# Which change makes the pyrometer swing more?

**Student:** A transparent film grows on an opaque substrate at a constant 850 K, viewed at 940 nm. The pyrometer reading oscillates. How does the swing respond if I change one thing at a time: wavelength, temperature, film index or substrate index?

**Lecturer:** Take a model pair of the AlAs-on-GaAs kind, with assumed film index $n=$ 3.0 and assumed substrate index $n_s=$ 3.7. The premises are normal view from vacuum, smooth parallel faces, a film that does not absorb and has the substrate's temperature, and no stray light. The substrate is thick enough to be opaque, yet absorbs so weakly per wavelength that $n_s$ counts as real at its surface. Each change leaves all other parameters fixed, including the indices.

**Student:** The temperature is constant. Why should the reading move at all?

**Lecturer:** Because the emissivity moves. Let $k=2\pi/\lambda$, with $\lambda$ the vacuum wavelength, and let the phase thickness be $\beta=nkd$ for film thickness $d$. Send in a wave of unit amplitude with time factor $e^{-i\omega t}$. The field $E$ and $G=(1/ik)\,dE/dz$ are continuous at each face. Below the film there is one transmitted wave, of amplitude $t$, so $E=t$ and $G=n_st$ there. Carrying these values up through the film gives, at its top,

$$E=t\left(\cos\beta-i\frac{n_s}{n}\sin\beta\right),\qquad G=t\left(n_s\cos\beta-in\sin\beta\right).$$

In vacuum $E=1+r$ and $G=1-r$ at the same face, where $r$ is the reflected amplitude. Their sum is 2, which fixes $t$. The absorbed fraction is $n_s|t|^2$, and by Kirchhoff's law it equals the emissivity:

$$\varepsilon=\frac{4n_s}{(1+n_s)^2\cos^2\beta+(n+n_s/n)^2\sin^2\beta}.$$

**Student:** So where are the extremes?

**Lecturer:** The denominator is linear in $\sin^2\beta$, so they lie at $\beta=0$, the bare value, and at $\beta=\pi/2$, the quarter-wave film. Their ratio is

$$q=\frac{\varepsilon_{\text{quarter}}}{\varepsilon_{\text{bare}}}=\frac{n^2(1+n_s)^2}{(n_s+n^2)^2}.$$

The pattern repeats when $\beta$ grows by $\pi$, which is a thickness period $\lambda/(2n)$.

**Student:** But the pyrometer has an emissivity setting. Surely I can tune the swing away?

**Lecturer:** Not with a constant setting. In Wien's form the signal is proportional to $\varepsilon\,e^{-c_2/(\lambda T)}$, with $c_2=hc/k_B$. An instrument set to $\varepsilon_{\text{set}}$ reports $T_a$, where

$$\frac1{T_a}=\frac1T-\frac{\lambda}{c_2}\ln\frac{\varepsilon}{\varepsilon_{\text{set}}}.$$

The setting cancels from the difference between the two extremes, so the full swing is

$$\Delta\!\left(\frac1{T_a}\right)=\frac{\lambda}{c_2}\,|\ln q|.$$

For readings in kelvin, choose $\varepsilon_{\text{set}}=\varepsilon_{\text{bare}}$. The bare surface then reads $T$, and the quarter-wave film reads $T_a$ with

$$T_a-T=T\,T_a\,\frac{\lambda}{c_2}\ln q .$$

In the starting case $\ln q=$ 0.209, and the quarter-wave film reads 9.99 K too high.

## Predictions before calculation

**Student:** First change: I move the pyrometer to 900 nm. Shorter waves give tighter fringes, so the swing should grow.

**Lecturer:** Tighter fringes, yes; taller ones, no. With fixed indices, $q$ does not contain $\lambda$. The swing in $1/T_a$ and the thickness period both scale with $\lambda$, so both shrink by the factor 0.957.

**Student:** Second change: the substrate goes to 950 K. The formula for the swing contains no $T$, so nothing happens?

**Lecturer:** Nothing happens in $1/T_a$. In kelvin the swing grows, because of the product $T\,T_a$. To lowest order in $\ln q$ this product is $T^2$, which predicts a factor of 1.249.

**Student:** Third change: a film of assumed index 3.3. Its top face reflects more strongly, so now the swing must grow.

**Lecturer:** You have counted one face. Factor the ratio:

$$\sqrt q-1=\frac{(n-1)(n_s-n)}{n_s+n^2}.$$

The contrast with vacuum rises, but the contrast with the substrate falls. The slope decides between them:

$$\frac{\partial\ln q}{\partial n}=\frac{2(n_s-n^2)}{n(n_s+n^2)}.$$

Here $n^2>n_s$, so the slope is negative and the swing shrinks. Multiplying the starting slope by the index change predicts $\ln q\approx$ 0.126.

**Student:** Then an assumed film index of 4.0 should shrink it further still, down to nothing.

**Lecturer:** It reaches nothing at $n=n_s$, and you have gone past that point. Now $n>n_s$, so $q<1$: the quarter-wave film emits less than the bare surface and reads too cold. For the size, expand about $n=n_s$, where $\ln q=0$ and the slope is $2(1-n_s)/[n_s(1+n_s)]$. This predicts $\ln q\approx$ −0.0932.

**Student:** Last change: back to the first film, but on a substrate of assumed index 3.9. A bare surface of higher index emits less. Doesn't that weaken everything?

**Lecturer:** It lowers the bare emissivity, $4n_s/(1+n_s)^2$. But the quarter-wave emissivity, $4n^2n_s/(n_s+n^2)^2$, rises with $n_s$ as long as $n_s<n^2$, which holds here. The two extremes move apart:

$$\frac{\partial\ln q}{\partial n_s}=\frac{2(n^2-1)}{(1+n_s)(n_s+n^2)}>0 .$$

The swing grows, and the starting slope predicts $\ln q\approx$ 0.263.

## The calculation

**Student:** Slopes are local. Show me the full formulas.

**Lecturer:** Here they are, with $T_a-T$ taken at the quarter-wave film and the setting equal to the bare emissivity of each case.

| Case | $\ln q$ | Swing in $1/T_a$ (1/K) | $T_a-T$ (K) | Period (nm) |
|---|---:|---:|---:|---:|
| Start | 0.209 | 1.37 × 10⁻⁵ | 9.99 | 157 |
| $\lambda=$ 900 nm | 0.209 | 1.31 × 10⁻⁵ | 9.56 | 150 |
| $T=$ 950 K | 0.209 | 1.37 × 10⁻⁵ | 12.5 | 157 |
| $n=$ 3.3 | 0.122 | 7.99 × 10⁻⁶ | 5.81 | 142 |
| $n=$ 4.0 | −0.0935 | 6.11 × 10⁻⁶ | −4.39 | 118 |
| $n_s=$ 3.9 | 0.261 | 1.71 × 10⁻⁵ | 12.5 | 157 |

**Student:** The signs all match. For the hotter substrate, the kelvin swing grows by a factor of 1.251, against your 1.249.

**Lecturer:** The full factor is the ratio of the two products $T\,T_a$; the prediction put $T$ for $T_a$ in both. The index rows differ from their predictions because $\ln q$ is curved in $n$ and $n_s$.

**Student:** So if the swing shrinks, I can't conclude that the film index fell?

**Lecturer:** No. In this model a shorter wavelength shrinks it, and so does a film index that rises towards $n_s$. The period separates these two cases once $\lambda$ is known, since $n=\lambda/(2\times\text{period})$. The sign of the first excursion then tells you whether the film index lies below or above that of the substrate: for $n>1$, a first rise means $n<n_s$, and a first dip means $n>n_s$.

The period and the sign of the first excursion both show in the reading error $T_a-T$ as the film grows, plotted here for three film indices with $\lambda=$ 940 nm, $T=$ 850 K, $n_s=$ 3.7 and the setting equal to the bare emissivity. For $n=$ 3.0 and $n=$ 3.3 the reading first rises, while for $n=$ 4.0 it first dips. The higher the film index, the sooner the reading returns to its bare value.

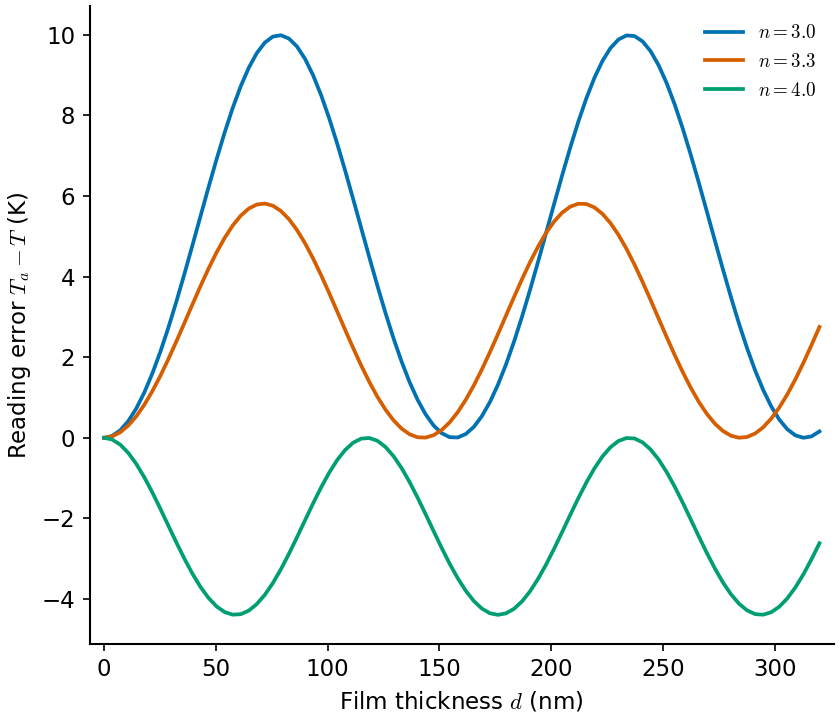

